Coherent synthesis of a one-dimensional image and its zero-flip ambiguity

1. The imaging model

Scalar light of wavelength λ = 248 nm falls as one axial plane wave of unit amplitude on a thin mask of period p = 1000 nm. Lengths are referred to the wafer, and the image forms in a medium of refractive index 1. A lens of numerical aperture NA = 0.60 passes diffraction order m unchanged if |m|λ/p ≤ NA and blocks it otherwise. Since p·NA/λ = 2.42, the five orders m = −2, …, 2 pass.

With θ = 2πx/p and z = exp(iθ), the field in focus is

E = a₋₂z⁻² + a₋₁z⁻¹ + a₀ + a₁z + a₂z² = z⁻²P(z),

where P is a polynomial of degree at most 4. Because |z| = 1, the intensity is I = |P(z)|². Likewise, N + 1 consecutive orders give a polynomial of degree at most N and an intensity with harmonics up to N.

Call the amplitudes in a fixed set of orders a spectrum, and count two spectra as one if they differ by a global phase. A star denotes complex conjugation. We seek every spectrum that produces a prescribed I.

2. The smallest model: two orders

Take N = 1, P = a + bz, and the target I = 1 + V cos θ with 0 < V < 1.

Predict: how many pairs (a, b) give this image?

Matching the constant term and the first harmonic requires |a|² + |b|² = 1 and 2a*b = V. Use the global phase to make a positive; then b is positive too. Adding and subtracting the equations gives (a + b)² = 1 + V and (a − b)² = 1 − V. Define

A = [√(1 + V) + √(1 − V)]/2,
B = [√(1 + V) − √(1 − V)]/2.

The sign of a − b is free, so there are two solutions, B + Az and A + Bz. For V = 0.8, A = 0.894 and B = 0.447. The image does not reveal which order is the stronger.

Predict: how are the zeros of the two solutions related?

They lie at −B/A = −0.500 and −A/B = −2, one inside the unit circle and one outside, with reciprocal moduli. For a complex zero w ≠ 0, define its mirror image as 1/w*. On the circle z* = 1/z, so

1 − w*z = z(z − w)*, and hence |1 − w*z| = |z − w|.

Replacing a factor z − w by 1 − w*z therefore moves the zero to its mirror image and preserves the intensity. This operation is a zero flip.

3. The general statement

Let I = Σ cₙ exp(inθ), with n from −N to N, be real and strictly positive, and let its Nth harmonic be nonzero. Reality means c₋ₙ = cₙ*. Form the polynomial of degree 2N

Q(z) = Σ cₙ z^(n+N),

which equals z^N I on the unit circle.

Predict: how many zeros of Q lie inside the circle?

None lies on the circle, since I > 0, and none at the origin, since the Nth harmonic is nonzero. Reality gives Q(z) = z^(2N)[Q(1/z*)]*, so the zeros form mirror pairs of equal multiplicity. Thus N of them, counted with multiplicity, lie inside. Calling these wⱼ, we have

Q(z) = C ∏ (z − wⱼ)(1 − wⱼ*z).

On the circle each pair of factors equals z|z − wⱼ|². Hence I = C ∏ |z − wⱼ|², the constant C is positive, and

P(z) = √C ∏ (z − wⱼ)

produces the target with N + 1 consecutive orders. This is the Fejér–Riesz theorem for a strictly positive intensity.

Predict: can there be a solution that flips do not reach?

Any solution obeys P(z)·z^N[P(1/z*)]* = Q(z) on the circle, and so for all z, both sides being polynomials. The zeros of P and their mirror images must therefore make up the zeros of Q. If an inner zero of Q has multiplicity μ, then P has that zero k times and its mirror image μ − k times, with k = 0, …, μ. The zeros fix P up to a constant, whose modulus is fixed by I. Flips thus reach every solution, and

number of spectra = ∏ (μ + 1),

with the product taken over the distinct inner zeros of Q. If all are simple, the number is 2^N. Equivalently, the count is 2^N when the N zeros of P are distinct and no two are mirror images of each other.

Predict: is the last condition needed?

Try I = (1 + V cos θ)², for which N = 2. The solution (A + Bz)(B + Az) has two distinct zeros, but they are mirror images, so μ = 2. The other solutions are (A + Bz)² and (B + Az)², making three rather than four.

4. Five orders in closed form

Return to the five-order lens and prescribe

I = 1 + V cos 4θ,

a fringe pattern of period p/4 = 250 nm, with V as before. The two-order solution with z replaced by z⁴ gives

P = B + Az⁴ = A(z⁴ + r⁴), r = (B/A)^(1/4) = 0.841.

Its zeros w₁, w₂, w₃, w₄ have modulus r and angles π/4, 3π/4, 5π/4, 7π/4. They are distinct and all inside the circle, so the theorem gives 2⁴ = 16 spectra.

Predict: the target has no first, second or third harmonic. Must orders −1, 0 and 1 be dark?

Write u = 1 − r² and flip one zero, w = w₁. Since z⁴ + r⁴ = (z − w)(z³ + wz² + w²z + w³), multiplying the cubic by 1 − w*z gives

P/A = w³ + uw²z + uwz² + uz³ − w*z⁴.

All five orders are lit. Next flip the adjacent zeros w₁ and w₄:

P/A = (z² + √2 rz + r²)(1 − √2 rz + r²z²)
= r² + √2 ruz + u²z² − √2 ruz³ + r²z⁴.

Finally, flip the opposite zeros w₁ and w₃:

P/A = (z² + ir²)(1 + ir²z²) = ir² + (1 − r⁴)z² + ir²z⁴.

This last field is E = A[1 − r⁴ + 2ir² cos 2θ]. Its two terms are in quadrature, so

I = A²[(1 − r⁴)² + 4r⁴ cos² 2θ] = A² + B² + 2AB cos 4θ,

which is the target.

Two symmetries supply the remaining spectra. Replacing z by iz shifts the field by a quarter period and turns the set of flipped zeros by a right angle, leaving each |aₘ|² unchanged. Flipping all four zeros of a solution reverses and conjugates its coefficients. The values of |aₘ|², listed for m = −2, −1, 0, 1, 2, are:

No flip (1 spectrum): 0.2000, 0, 0, 0, 0.8000
One flip (4 spectra): 0.2828, 0.0343, 0.0485, 0.0686, 0.5657
Two adjacent (4 spectra): 0.4000, 0.0971, 0.0059, 0.0971, 0.4000
Two opposite (2 spectra): 0.4000, 0, 0.2000, 0, 0.4000
Three flips (4 spectra): 0.5657, 0.0686, 0.0485, 0.0343, 0.2828
Four flips (1 spectrum): 0.8000, 0, 0, 0, 0.2000

Each row sums to the mean intensity 1, apart from rounding, and the counts add to 16, as the general statement requires. If the mask transmission may take any complex value of modulus at most 1, the choice E(x)/√(1 + V) realises any of these spectra and delivers the target multiplied by 1/(1 + V).

5. Telling the spectra apart

Predict: do spectra that share an image in focus also share it out of focus?

With time dependence exp(−iωt), order m gains the phase (2πd/λ)√(1 − (mλ/p)²) over a distance d beyond focus. Orders −2 and 2 gain equal phases, so the unflipped spectrum keeps its image for every d. Both lag behind order 0 by

φ = (2πd/λ)[1 − √(1 − (2λ/p)²)].

Up to a global phase, the field with w₁ and w₃ flipped becomes A[1 − r⁴ + 2ir² exp(−iφ) cos 2θ]. Its intensity is

I = 1 + V cos 4θ + D cos 2θ, D = 4A²r²(1 − r⁴) sin φ.

At d = 100 nm, φ = 0.334 rad and D = 0.370. At the positions of the in-focus maxima, where the intensity was 1.80, it now alternates between 2.17 and 1.43.

A mask optimisation that scores the in-focus intensity alone therefore gives the same score to all 16 spectra. Adding this defocused plane separates the unflipped spectrum, which still matches the target, from the one with w₁ and w₃ flipped, which does not.

The defocus term D cos 2θ sets the size of this separation, and the plot follows the intensity at two neighbouring in-focus maxima, x = 0 and x = p/4, as d grows, for V = 0.8, λ = 248 nm and p = 1000 nm. The unflipped spectrum stays at 1 + V = 1.80 at both positions, while the one with w₁ and w₃ flipped gives 1 + V + D at the first and 1 + V − D at the second. The three curves meet in focus and part linearly in d at first, since D is proportional to sin φ.

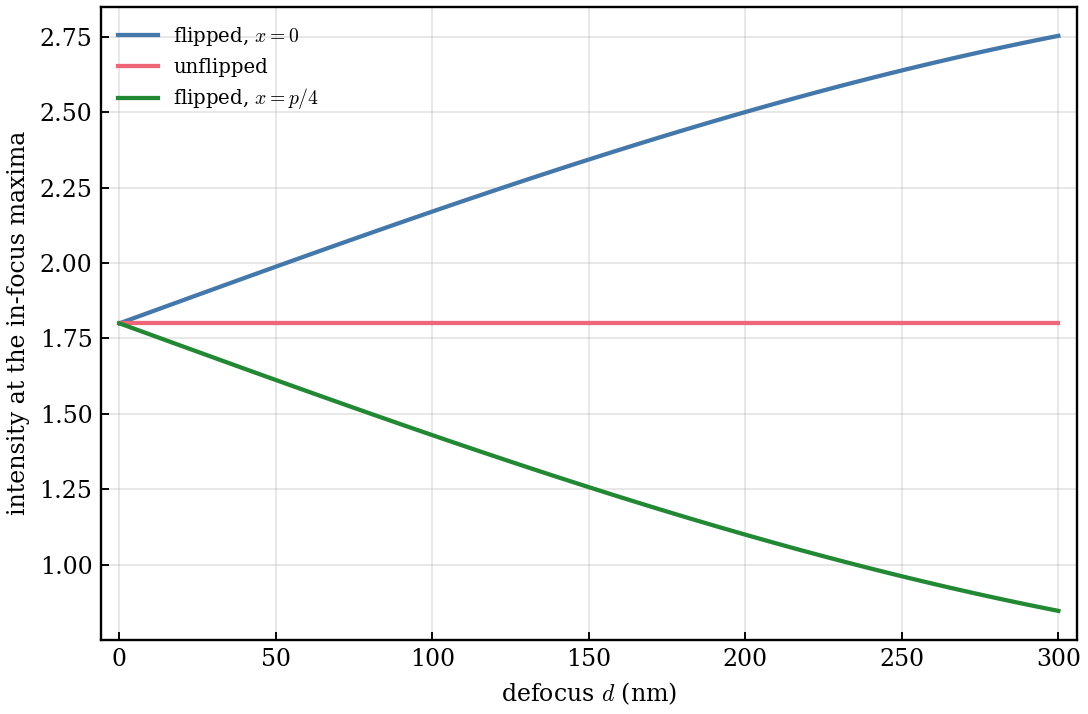

